HEAT-LOSS FLAMMABILITY LIMIT OF A PLANAR FLAME

1. Result

A steady planar flame moves at speed S through a lean ammonia–air mixture and loses heat throughout its volume. The same mixture without loss burns at speed S_ad and reaches the temperature T_ad. Let

u = S/S_ad,
β = E(T_ad − T₀)/(R T_ad²),
h = 2βκλ/(ρ_u S_ad c_p)².

Here E is the molar activation energy, R the gas constant, T₀ the temperature of the fresh gas and of the surroundings, κ the heat-loss coefficient per unit volume, λ the thermal conductivity, c_p the specific heat per unit mass and ρ_u the density of the fresh gas. To leading order for β → ∞ at fixed h,

u² ln(1/u²) = h.   (1)

For 0 < h < 1/e there are two solutions u. They merge at h = 1/e, where

u = e^(−1/2) and T_ad − T_f = R T_ad²/E,   (2)

T_f being the temperature of the reaction sheet. For h > 1/e there is no solution, so the model has no steady planar flame.

2. Premises and conventions

(a) The frame moves with the flame. The coordinate x points from fresh to burned gas, and the reaction sheet lies at x = 0. A prime denotes d/dx. By continuity the mass flux m = ρ_u S is the same at every x.

(b) λ, c_p, κ and the product ρD of density and ammonia diffusivity are constants. The heat loss per unit volume is κ(T − T₀).

(c) Ammonia is the deficient reactant, with mass fraction Y and fresh-gas value Y_u. One overall step consumes it at the mass rate per unit volume

w = B Y exp(−E/(RT)),

with B constant. It releases the heat Q per unit mass of ammonia.

(d) The activation energy is high: β → ∞ with T₀/T_ad, λ/(c_p ρD), h and u held fixed. The reaction is then confined to a thin sheet. Ahead of it the Arrhenius factor suppresses the reaction; behind it Y = 0.

The balances of heat and ammonia are

m c_p T′ = λT″ + Qw − κ(T − T₀),   (3)
m Y′ = ρD Y″ − w.   (4)

Far upstream T = T₀ and Y = Y_u. Far downstream T returns to T₀ if κ > 0. If κ = 0, T stays bounded there.

3. Temperature of the reaction sheet

Integrate (4) from far upstream to the burned side of the sheet. The diffusive flux vanishes at both ends, and Y falls from Y_u to 0. Hence

∫ w dx = m Y_u.   (5)

Now integrate (3) across the sheet alone. Temperature is continuous, and the loss term contributes nothing as the thickness tends to zero. With (5),

λ[T′(0−) − T′(0+)] = m Q Y_u.   (6)

Outside the sheet w = 0, and (3) is a linear equation for T − T₀. Define the dimensionless loss

q = κλ/(m c_p)².

Trying T − T₀ ∝ exp(r m c_p x/λ) gives r² − r − q = 0, with roots

r₊ = [1 + √(1 + 4q)]/2,
r₋ = [1 − √(1 + 4q)]/2.

The upstream condition selects r₊ for x < 0. The downstream condition selects r₋ for x > 0. Both pieces equal T_f − T₀ at x = 0, so

T′(0−) = r₊ (m c_p/λ)(T_f − T₀),
T′(0+) = r₋ (m c_p/λ)(T_f − T₀).

Insert these in (6) and use r₊ − r₋ = √(1 + 4q):

m c_p √(1 + 4q) (T_f − T₀) = m Q Y_u.

Without loss, q = 0 and T_f = T_ad, which gives T_ad − T₀ = Q Y_u/c_p. Therefore

T_f − T₀ = (T_ad − T₀)/√(1 + 4q).   (7)

The heat missing at the sheet has two parts. The preheat zone loses

κ ∫ (T − T₀) dx = m c_p (T_f − T₀) q/r₊, taken over x < 0,

and conduction into the cooling burned gas removes

−λT′(0+) = −m c_p (T_f − T₀) r₋.

Since r₊r₋ = −q, the two parts are equal. This is the origin of the factor 2 in h.

4. The scaled cooling

Measure the cooling of the sheet in units of R T_ad²/E:

θ = E(T_ad − T_f)/(R T_ad²) = β(T_ad − T_f)/(T_ad − T₀).

With (7) this becomes

θ = β[1 − 1/√(1 + 4q)].   (8)

The mass flux is m = u ρ_u S_ad, so the definition of h gives

q = h/(2βu²).

At fixed h and u, q is of order 1/β. The expansion 1 − (1 + 4q)^(−1/2) = 2q + O(q²) turns (8) into

θ = h/u²   (9)

as β → ∞. At fixed h, a slower flame is cooled more: θ grows as 1/u².

5. Burning rate at a given sheet temperature

The thickness of the preheat zone is ℓ = λ/(m c_p). Across the reaction sheet T varies by an amount of order (T_ad − T₀)/β, over a distance of order ℓ/β. Conduction λT″ is then of order βλ(T_ad − T₀)/ℓ². The convective term in (3) is smaller by a factor of order 1/β. The loss term is smaller by a factor of order 1/β², because q is of order 1/β. The same comparison removes convection from (4). To leading order, inside the sheet,

λT″ = −Qw and ρD Y″ = w.   (10)

Adding the first equation to Q times the second shows that λT + QρD Y is linear in x. On the burned side Y = 0, and the slope of T there is proportional to r₋, which is of order 1/β. To leading order the linear function is therefore the constant λT_f, so that

QρD Y = λ(T_f − T).   (11)

Multiply the first equation of (10) by T′ and integrate through the sheet. The square of the burned-side slope is of order 1/β² relative to that of the upstream slope and drops out:

(λ/2) T′(0−)² = Q ∫ w dT.   (12)

On the left, r₊ → 1 and T_f → T_ad give T′(0−) = m c_p (T_ad − T₀)/λ. On the right, (11) gives

Q ∫ w dT = (Bλ/ρD) ∫ (T_f − T) exp(−E/(RT)) dT.

Substitute T = T_f − (R T_f²/E)τ. For fixed τ and large E,

E/(RT) = E/(RT_f) + τ + O(RT_f/E).

The integral becomes

(R T_f²/E)² exp(−E/(RT_f)) ∫₀^∞ τ e^(−τ) dτ,

and the last factor equals 1. Equation (12) then yields

m² = [2λ²B/(ρD)] [R T_f²/(E c_p (T_ad − T₀))]² exp(−E/(RT_f)).   (13)

Write (13) once with loss and once without, where T_f = T_ad, and divide:

u² = (T_f/T_ad)⁴ exp[−(E/R)(1/T_f − 1/T_ad)].

By the definition of θ, the exponent equals −θT_ad/T_f. Since T_f/T_ad → 1 at fixed θ,

u² = e^(−θ).   (14)

A cooling of order 1/β thus changes the speed by a factor of order one.

6. The speed equation and its limit

Equation (14) gives θ = ln(1/u²). Equating this to (9) proves (1). Eliminating u instead gives the equivalent form

h = θ e^(−θ).   (15)

The derivative of the right side is (1 − θ)e^(−θ). The function rises from 0 at θ = 0 to 1/e at θ = 1, and then falls towards 0 as θ → ∞. Hence:

• For 0 < h < 1/e there is one solution with θ < 1, the fast branch, and one with θ > 1, the slow branch.
• At h = 1/e the single solution is θ = 1. Equation (14) gives u = e^(−1/2), and the definition of θ gives the cooling R T_ad²/E. This proves (2).
• For h > 1/e there is no solution.

Equating θ from (14) to (9) gives the speed equation (1), plotted here as h against u in the leading order for β → ∞, where no other parameter enters. A horizontal line at a given h between 0 and 1/e meets the curve twice, on the slow branch to the left of u = e^(−1/2) and on the fast branch to the right. The two intersections merge at the maximum, h = 1/e, and a line above it misses the curve.

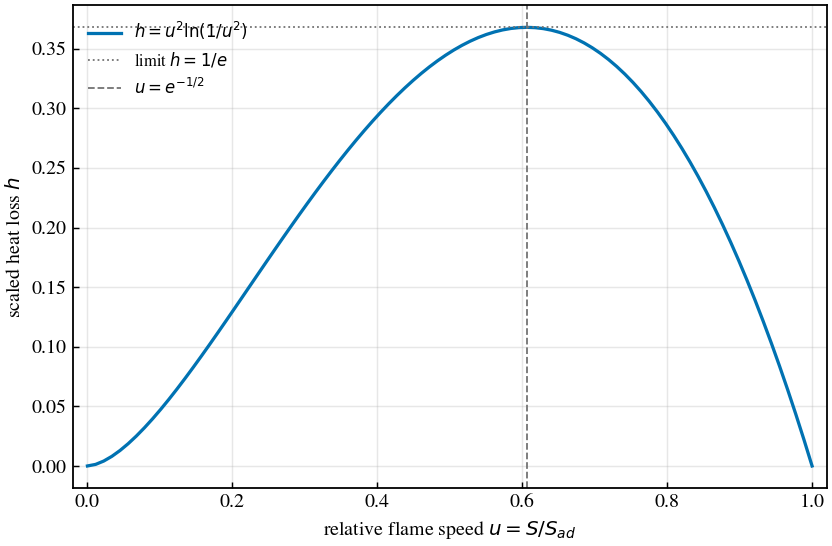

The approach to the limit follows by setting θ = 1 + η in (15):

e h = (1 + η)e^(−η) = 1 − η²/2 + O(η³).

Thus η = ∓√(2(1 − e h)) to leading order, and

u ≈ e^(−1/2) [1 ± √((1 − e h)/2)],

with the upper sign for the fast branch. The slope du/dh is infinite at the limit, where the speed is still finite.

Solving h = 1/e for the adiabatic speed gives the smallest value that permits a steady flame when the other data are held fixed:

S_ad,min = √(2eβκλ)/(ρ_u c_p).   (16)

These statements concern the existence of steady planar flames under premises (a) to (d). The stability of the two branches is a separate question.

7. Illustration: a lean ammonia–air model flame in an exhaust duct

A round duct of inner diameter d = 40 mm has its wall at T₀ = 300 K and carries a lean ammonia–air mixture. The following values are assumed parameters of a model mixture near its lower limit:

T_ad = 1650 K
E = 250 kJ/mol
S_ad = 4 cm/s
ρ_u = 1.1 kg/m³
c_p = 1300 J/(kg K)
λ = 0.06 W/(m K)

The gas temperature in the model is a cross-section average. The heat flux to the wall is Nu λ(T − T₀)/d, with an assumed constant Nusselt number Nu = 4. The wall area per unit gas volume is πd/(πd²/4) = 4/d, so

κ = 4 Nu λ/d² = 600 W/(m³ K).

The activation parameter and the scaled loss are

β = 14.9,
h = 2βκλ/(ρ_u S_ad c_p)² = 0.328.

The limit value is 1/e = 0.368. Since h is smaller, the model has two steady solutions. Solving (1) for u and using θ = ln(1/u²) gives:

Fast branch: u = 0.743, S = 2.97 cm/s, θ = 0.595, cooling 53.8 K.
Slow branch: u = 0.459, S = 1.84 cm/s, θ = 1.56, cooling 141 K.

At the limit itself u = 0.607, and the cooling is R T_ad²/E = 90.5 K.

By (16), the smallest adiabatic speed that permits a steady flame in this duct is 3.78 cm/s, with T_ad and the other data unchanged. Alternatively, keep the mixture and vary the duct. Inserting κ = 4 Nu λ/d² in h = 1/e gives the limiting diameter

d_min = √(8eβ Nu) λ/(ρ_u S_ad c_p) = 37.8 mm.

In a narrower duct h exceeds 1/e, and this model mixture has no steady planar flame.